\section*{Optimum binding strength of an adsorbed dopant-gas source}

\subsection*{Statement}

A vessel packed with a Langmuir adsorbent is filled with a dopant gas to the pressure $P_1$ and emptied at the same temperature to the end pressure $P_2$. The \emph{deliverable capacity} $\Delta q$ is the amount of gas that the adsorption sites release between these two states, per unit mass of solid. At a given saturation capacity $q_m$ it is greatest when the Langmuir constant $K$ takes the value
\begin{equation}\label{eq:Kopt}
K^*=\frac{1}{\sqrt{P_1P_2}},
\end{equation}
and its greatest value is
\begin{equation}\label{eq:qopt}
\Delta q^*=q_m\,\frac{\sqrt r-1}{\sqrt r+1},\qquad r=\frac{P_1}{P_2}.
\end{equation}

\paragraph{Premises.} The result holds under four premises.
\begin{enumerate}
\item The solid is rigid and carries $q_m$ moles of equivalent sites per unit mass. A site is empty or holds one molecule, molecules on different sites do not interact, and adsorption is reversible.
\item The gas is a single ideal component.
\item The filled and the emptied vessel are both in equilibrium at the temperature $T$. The absolute pressures $P_1$ and $P_2$ are prescribed, with $0<P_2<P_1$.
\item The solids being compared differ in $K$, which may take any positive value. They have the same $q_m$, the same mass $m$, and the same free volume $V_g$ left to the gas in the vessel.
\end{enumerate}

\paragraph{Conventions.} The loading $q$ counts the molecules on sites, in moles per unit mass of solid; the gas in $V_g$ is counted separately. The occupancy is $\theta=q/q_m$, and $\eta=\Delta q/q_m$ is the delivered fraction of the saturation capacity. Subscripts 1 and 2 denote the filled and the emptied state, and a star marks the optimum. The constant $K$ has the dimension of an inverse pressure, $R$ is the gas constant, and $P^\circ$ is the standard pressure. The molar quantities $\Delta G^\circ$, $\Delta H^\circ$ and $\Delta S^\circ$ refer to the transfer of a molecule from the gas at $P^\circ$ to a specified site, so that $\Delta S^\circ$ contains no entropy of distributing molecules over sites. The heat of adsorption $Q=-\Delta H^\circ$ is positive for exothermic binding.

\paragraph{Corollaries.} At the optimum the occupancies of the two states are
\begin{equation}\label{eq:thopt}
\theta_1^*=\frac{\sqrt r}{\sqrt r+1},\qquad
\theta_2^*=\frac{1}{\sqrt r+1}=1-\theta_1^*.
\end{equation}
A solid that misses the optimum retains the fraction
\begin{equation}\label{eq:f}
f=\frac{\Delta q}{\Delta q^*}
=\left[1+\frac{\sinh^2(u/2)}{\cosh^2(a/2)}\right]^{-1},
\qquad u=\ln\frac{K}{K^*},\quad a=\ln\sqrt r,
\end{equation}
of the greatest capacity. Among solids with a common $\Delta S^\circ$, the optimum heat of adsorption is
\begin{equation}\label{eq:Qopt}
Q^*=-T\Delta S^\circ+RT\ln\frac{P^\circ}{\sqrt{P_1P_2}}.
\end{equation}
No mixture of independent Langmuir sites with total capacity $q_m$ delivers more than \eqref{eq:qopt}.

\subsection*{Proof}

\subsubsection*{1. The isotherm}

Let $g(T)$ be the molar free energy of a molecule bound to a specified site, measured from the empty site, and let $\mu$ be the molar chemical potential of the gas on the same energy scale. By premise 3 the sites exchange molecules with the gas at given $\mu$ and $T$. By premise 1 the grand partition function of the solid is a product of identical factors, one for each site. Each factor has a term for the empty site and a term for the occupied site:
\begin{equation}\label{eq:Xi}
\Xi=1+\exp\frac{\mu-g}{RT}.
\end{equation}
The mean number of molecules on a site is the occupancy,
\begin{equation}\label{eq:occ}
\theta=RT\left(\frac{\partial\ln\Xi}{\partial\mu}\right)_T
=\frac{e^{(\mu-g)/RT}}{1+e^{(\mu-g)/RT}}.
\end{equation}
By premise 2 the chemical potential is $\mu=\mu^\circ(T)+RT\ln(P/P^\circ)$. The exponential in \eqref{eq:occ} is therefore proportional to $P$. Writing it as $KP$ gives the Langmuir isotherm,
\begin{equation}\label{eq:iso}
q(P)=q_m\,\frac{KP}{1+KP},
\end{equation}
in which, with $\Delta G^\circ=g-\mu^\circ=\Delta H^\circ-T\Delta S^\circ$,
\begin{equation}\label{eq:K}
K=\frac{1}{P^\circ}\exp\left(-\frac{\Delta G^\circ}{RT}\right)
=\frac{1}{P^\circ}\exp\left(\frac{\Delta S^\circ}{R}+\frac{Q}{RT}\right).
\end{equation}
Half of the sites are occupied at $P=1/K$, so stronger binding means a lower half-filling pressure.

The heat $Q$ can be read from the isotherms. Solving \eqref{eq:iso} for the pressure gives $P=\theta/[K(1-\theta)]$, and the Gibbs--Helmholtz relation applied to \eqref{eq:K} gives $d\ln K/dT=-Q/RT^2$. Together they yield
\begin{equation}
RT^2\left(\frac{\partial\ln P}{\partial T}\right)_\theta=Q.
\end{equation}
The left side defines the isosteric heat of adsorption, which thus equals $Q$ at every occupancy.

\subsubsection*{2. The amount delivered}

In equilibrium at the pressure $P$ the vessel holds $mq(P)$ moles on the sites and $PV_g/RT$ moles in the free volume. By conservation of matter, the amount delivered is the content of the filled vessel less that of the emptied one:
\begin{equation}\label{eq:n}
n=m\,\Delta q+\frac{(P_1-P_2)V_g}{RT},\qquad \Delta q=q(P_1)-q(P_2).
\end{equation}
This balance involves the two equilibrium states and does not depend on the rate of withdrawal between them. By premise 4 its second term is the same for all the solids compared, so the value of $K$ that maximizes $\Delta q$ also maximizes $n$.

Inserting \eqref{eq:iso} and dividing by $q_m$ gives
\begin{equation}\label{eq:diff}
\eta=\frac{KP_1}{1+KP_1}-\frac{KP_2}{1+KP_2}.
\end{equation}
Over the common denominator the numerator is $KP_1(1+KP_2)-KP_2(1+KP_1)$. The terms in $K^2$ cancel, which leaves
\begin{equation}\label{eq:eta}
\eta=\frac{K(P_1-P_2)}{D(K)},\qquad
D(K)=1+K(P_1+P_2)+K^2P_1P_2.
\end{equation}
This is positive for every $K>0$. It tends to zero as $K\to0$, where the sites are empty in both states, and also as $K\to\infty$, where they are full in both. A continuous positive function with these limits attains a maximum at a finite $K$.

\subsubsection*{3. The maximum}

The quotient rule applied to \eqref{eq:eta} gives $d\eta/dK=(P_1-P_2)(D-KD')/D^2$, where the prime denotes $d/dK$. Since $KD'=K(P_1+P_2)+2P_1P_2K^2$, the terms linear in $K$ cancel in $D-KD'$, and
\begin{equation}\label{eq:deriv}
\frac{d\eta}{dK}=\frac{(P_1-P_2)\,(1-K^2P_1P_2)}{(1+KP_1)^2(1+KP_2)^2}.
\end{equation}
The denominator and the factor $P_1-P_2$ are positive, so the derivative has the sign of $1-K^2P_1P_2$. Hence $\eta$ rises strictly for $K<1/\sqrt{P_1P_2}$ and falls strictly for $K>1/\sqrt{P_1P_2}$. The stationary point is unique and is the global maximum, which proves \eqref{eq:Kopt}. The best solid is half full at the geometric mean of the two pressures.

To evaluate the maximum, introduce the dimensionless variables
\begin{equation}\label{eq:sx}
s=\sqrt r>1,\qquad x=\frac{K}{K^*}=K\sqrt{P_1P_2},
\end{equation}
so that $KP_1=xs$ and $KP_2=x/s$. Substituting these in \eqref{eq:eta} and dividing numerator and denominator by $x$ gives
\begin{equation}\label{eq:sym}
\eta=\frac{s-s^{-1}}{s+s^{-1}+x+x^{-1}}.
\end{equation}
Now multiply numerator and denominator by $s$, and use $x+x^{-1}=2+(x-1)^2/x$:
\begin{equation}\label{eq:square}
\eta=\frac{s^2-1}{(s+1)^2+s\,(x-1)^2/x}.
\end{equation}
The second term of the denominator is zero at $x=1$ and positive at every other $x$, which locates the maximum again without differentiation. At $x=1$,
\begin{equation}\label{eq:etaopt}
\eta^*=\frac{s^2-1}{(s+1)^2}=\frac{s-1}{s+1}.
\end{equation}
Multiplication by $q_m$ proves \eqref{eq:qopt}. The product of the pressures thus fixes the optimum constant, and their ratio fixes the fraction of the capacity that can be delivered.

\subsubsection*{4. Occupancies and the residual charge}

In the variables \eqref{eq:sx} the two occupancies are
\begin{equation}\label{eq:th}
\theta_1=\frac{sx}{1+sx},\qquad \theta_2=\frac{x}{s+x}.
\end{equation}
Setting $x=1$ proves \eqref{eq:thopt}. At the optimum, the fraction of sites left empty by filling equals the fraction left occupied after emptying.

This equality expresses a balance of two rates. From \eqref{eq:iso}, $\partial\theta/\partial\ln K=\theta(1-\theta)$ at fixed pressure. An increase of $\ln K$ raises the initial charge at the rate $\theta_1(1-\theta_1)$ and the residue at the rate $\theta_2(1-\theta_2)$, so that
\begin{equation}\label{eq:balance}
\frac{d\eta}{d\ln K}=\theta_1(1-\theta_1)-\theta_2(1-\theta_2)
=(\theta_1-\theta_2)(1-\theta_1-\theta_2).
\end{equation}
Because $\theta_1>\theta_2$, stronger binding increases the delivery when $\theta_1+\theta_2<1$ and decreases it when $\theta_1+\theta_2>1$.

The share of the adsorbed charge that stays in the emptied vessel follows from \eqref{eq:th}:
\begin{equation}\label{eq:heel}
\rho=\frac{\theta_2}{\theta_1}=\frac{1+sx}{s(s+x)},\qquad
\frac{d\rho}{dx}=\frac{s^2-1}{s(s+x)^2}>0.
\end{equation}
It rises from $1/r$ in the limit of weak binding to 1 in the limit of strong binding, and at the optimum it is $\rho^*=1/\sqrt r$. A residual share below $1/\sqrt r$ therefore requires $K<K^*$ and costs deliverable capacity.

\subsubsection*{5. The width of the optimum}

With $s=e^a$ and $x=e^u$, equation \eqref{eq:sym} becomes
\begin{equation}\label{eq:hyp}
\eta=\frac{\sinh a}{\cosh a+\cosh u},\qquad
\eta^*=\frac{\sinh a}{\cosh a+1}=\tanh\frac a2.
\end{equation}
The ratio of these two expressions is
\begin{equation}\label{eq:ratio}
\frac1f=\frac{\eta^*}{\eta}=\frac{\cosh a+\cosh u}{\cosh a+1}
=1+\frac{\cosh u-1}{\cosh a+1}.
\end{equation}
The identities $\cosh u-1=2\sinh^2(u/2)$ and $\cosh a+1=2\cosh^2(a/2)$ turn this into \eqref{eq:f}. The fraction $f$ is even in $u$: a constant too large by some factor loses as much capacity as one too small by the same factor.

Since $f$ falls strictly with $|u|$, a prescribed fraction $f$ between 0 and 1 is reached or exceeded throughout an interval $|u|\le u_f$. Solving \eqref{eq:f} for $u$ gives its half-width,
\begin{equation}\label{eq:uf}
u_f=2\operatorname{arsinh}\left(\sqrt{\frac{1-f}{f}}\,\cosh\frac a2\right).
\end{equation}
The interval widens as the pressure ratio grows. The choices $K=1/P_1$ and $K=1/P_2$ correspond to $u=-a$ and $u=a$, where \eqref{eq:ratio} gives $f=(\cosh a+1)/(2\cosh a)>1/2$. Any solid whose half-filling pressure lies between $P_2$ and $P_1$ consequently delivers more than half of $\Delta q^*$.

Equation \eqref{eq:uf} also ranks solids of unequal capacity. A solid of capacity $\gamma q_m$, with $\gamma>1$, delivers $\gamma f\Delta q^*$ per unit mass. It surpasses the optimally binding solid of capacity $q_m$ when $f>1/\gamma$, that is, when $|u|<u_{1/\gamma}$.

\subsubsection*{6. The optimum heat of adsorption}

Equating \eqref{eq:K} to \eqref{eq:Kopt} and taking logarithms gives
\begin{equation}\label{eq:Gopt}
\Delta G^{\circ*}=RT\ln\frac{\sqrt{P_1P_2}}{P^\circ}.
\end{equation}
Adding $\mu^\circ$ to both sides gives $g^*=(\mu_1+\mu_2)/2$: the free energy of the bound molecule lies midway between the chemical potentials of the gas in the filled and in the emptied vessel.

Take as a further premise that the solids compared have a common $\Delta S^\circ$ and differ in $Q$. Inserting $\Delta G^\circ=-Q-T\Delta S^\circ$ in \eqref{eq:Gopt} then proves \eqref{eq:Qopt}. In the ratio $K/K^*$ the entropy factor of \eqref{eq:K} cancels, so that $u=(Q-Q^*)/RT$. The fraction $f$ is retained for
\begin{equation}\label{eq:Qwin}
|Q-Q^*|\le RT\,u_f.
\end{equation}

Suppose next that a solid with $Q=Q^*$, chosen for the temperature $T$, is both filled and emptied at another temperature $T'$ between the same pressures. Take $Q^*$, $\Delta S^\circ$ and $q_m$ to be independent of temperature. Equation \eqref{eq:Kopt} does not contain the temperature, so the mismatch comes from the change of $K$ in \eqref{eq:K}:
\begin{equation}
u=\frac{Q^*}{R}\left(\frac1{T'}-\frac1T\right).
\end{equation}
For $Q^*>RTu_f$, the condition $|u|\le u_f$ is equivalent to
\begin{equation}\label{eq:Twin}
\frac{T}{1+\varepsilon}\le T'\le\frac{T}{1-\varepsilon},\qquad
\varepsilon=\frac{RTu_f}{Q^*}.
\end{equation}

\subsubsection*{7. Several kinds of site}

Relax premise 1 so that the sites fall into classes $j$, with constants $K_j$ and fractions $w_j>0$ that sum to 1. The sites remain independent and hold at most one molecule each. The grand partition function is still a product of factors of the form \eqref{eq:Xi}, so each class follows \eqref{eq:iso} with its own constant, and the loadings add. By step 3 each class satisfies $\eta(K_j)\le\eta^*$, whence
\begin{equation}\label{eq:mix}
\Delta q=q_m\sum_j w_j\,\eta(K_j)\le q_m\eta^*\sum_j w_j=\Delta q^*.
\end{equation}
Equality requires $\eta(K_j)=\eta^*$ in every class, and hence $K_j=K^*$ for every $j$, because the maximum is unique. Any spread of the constants lowers the deliverable capacity below \eqref{eq:qopt}, which proves the last corollary.

The bound can be inverted to give a condition on the pressures. To deliver a fraction $\eta_t<1$ of the saturation capacity one needs $(s-1)/(s+1)\ge\eta_t$, or $s(1-\eta_t)\ge1+\eta_t$. Squaring gives
\begin{equation}\label{eq:rmin}
r\ge\left(\frac{1+\eta_t}{1-\eta_t}\right)^2.
\end{equation}
Below this pressure ratio no choice of binding strengths for independent sites meets the target.

\subsection*{Numerical illustration: boron trifluoride on a porous solid}

A vessel of volume $V=2000$~cm$^3$ holds $m=1.5$~kg of a high-capacity porous solid at $T=295$~K. It is filled with BF$_3$ to $P_1=90$~kPa, below one standard atmosphere, and emptied to $P_2=2.5$~kPa. The standard pressure is $P^\circ=100$~kPa. Atomic masses of 10.81~amu for boron and 19.00~amu for fluorine give a molar mass of 67.8~g/mol.

Gas and solid form a model system that obeys premises 1 to 4. Its assumed parameters are the capacity $q_m=6$~mol/kg, the entropy of adsorption $\Delta S^\circ=-100$~J/(mol\,K) and the free volume $V_g=1000$~cm$^3$. The results below belong to this model.

The pressure ratio is $r=36$, and the geometric mean pressure is 15~kPa. Equations \eqref{eq:Kopt} and \eqref{eq:qopt} give
\begin{equation}
K^*=66.7\ \mathrm{MPa^{-1}},\qquad
\eta^*=0.714,\qquad
\Delta q^*=4.29\ \mathrm{mol/kg}.
\end{equation}
By \eqref{eq:Qopt} the optimum heat of adsorption is $Q^*=34.2$~kJ/mol, of which the entropy term supplies 29.5~kJ/mol.

In the balance \eqref{eq:n} the sites release 6.43~mol and the free volume 0.036~mol, together 438~g of BF$_3$. This is 91 times the amount $(P_1-P_2)V/RT$ that the same vessel delivers between the same pressures without the solid. The emptied vessel retains 87.2~g on its sites, a share $\rho^*=0.167$ of the adsorbed charge.

The table compares the optimum solid B with solids A and C, whose heats of adsorption lie below and above $Q^*$ by an assumed 6~kJ/mol. The entries follow from \eqref{eq:K}, \eqref{eq:iso} and \eqref{eq:diff}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & A & B & C\\
\hline
$Q$ (kJ/mol) & 28.2 & 34.2 & 40.2\\
$K$ (MPa$^{-1}$) & 5.77 & 66.7 & 770\\
$\theta_1$ & 0.342 & 0.857 & 0.986\\
$\theta_2$ & 0.014 & 0.143 & 0.658\\
$\Delta q$ (mol/kg) & 1.97 & 4.29 & 1.97\\
\hline
\end{tabular}
\end{center}

Solid A is less than half full after filling, and solid C is more than half full after emptying. As the symmetry of \eqref{eq:f} requires, they deliver the same amount, the fraction $f=0.459$ of the optimum. Since this is below one half, doubling the saturation capacity of either would not bring it level with B. By \eqref{eq:mix}, a solid with equal numbers of A and C sites delivers this same fraction, although its mean heat of adsorption equals $Q^*$.

The fractions of the saturation capacity held after filling, $\theta_1$, held after emptying, $\theta_2$, and delivered, $\eta=\theta_1-\theta_2$, are plotted against $Q$ for $P_1=90$~kPa, $P_2=2.5$~kPa, $T=295$~K and $\Delta S^\circ=-100$~J/(mol\,K), with the three solids marked. The gap between the two occupancies is widest at $Q^*=34.2$~kJ/mol, where $\eta^*=0.714$. The delivery falls symmetrically on either side, toward A because the sites fill too little and toward C because they retain too much.

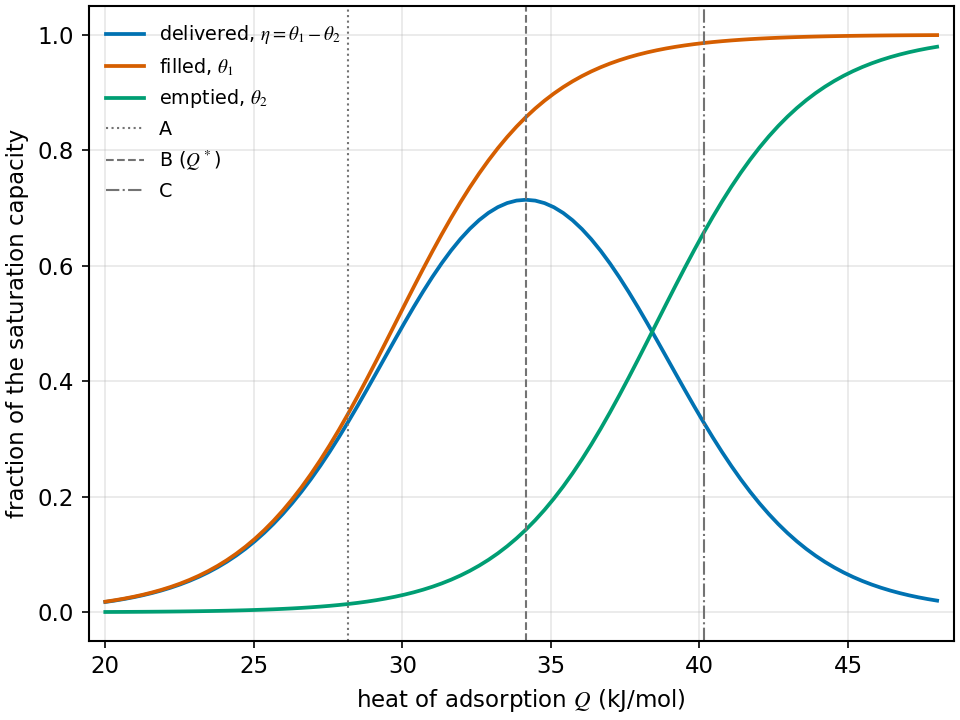

To retain the fraction $f=0.95$ of the optimum, \eqref{eq:uf} allows $u_f=0.644$, so $K$ may differ from $K^*$ by a factor of 1.90 in either direction. By \eqref{eq:Qwin} the heat of adsorption must lie within 1.58~kJ/mol of $Q^*$. By \eqref{eq:Twin} solid B meets the same requirement in isothermal cycles between 282~K and 309~K. Raising the delivered fraction of the saturation capacity from 0.714 to $\eta_t=0.9$ requires, by \eqref{eq:rmin}, a pressure ratio of at least 361. At the same fill pressure this means an end pressure of at most 0.249~kPa, and at that end pressure the optimum heat of adsorption is 37.0~kJ/mol.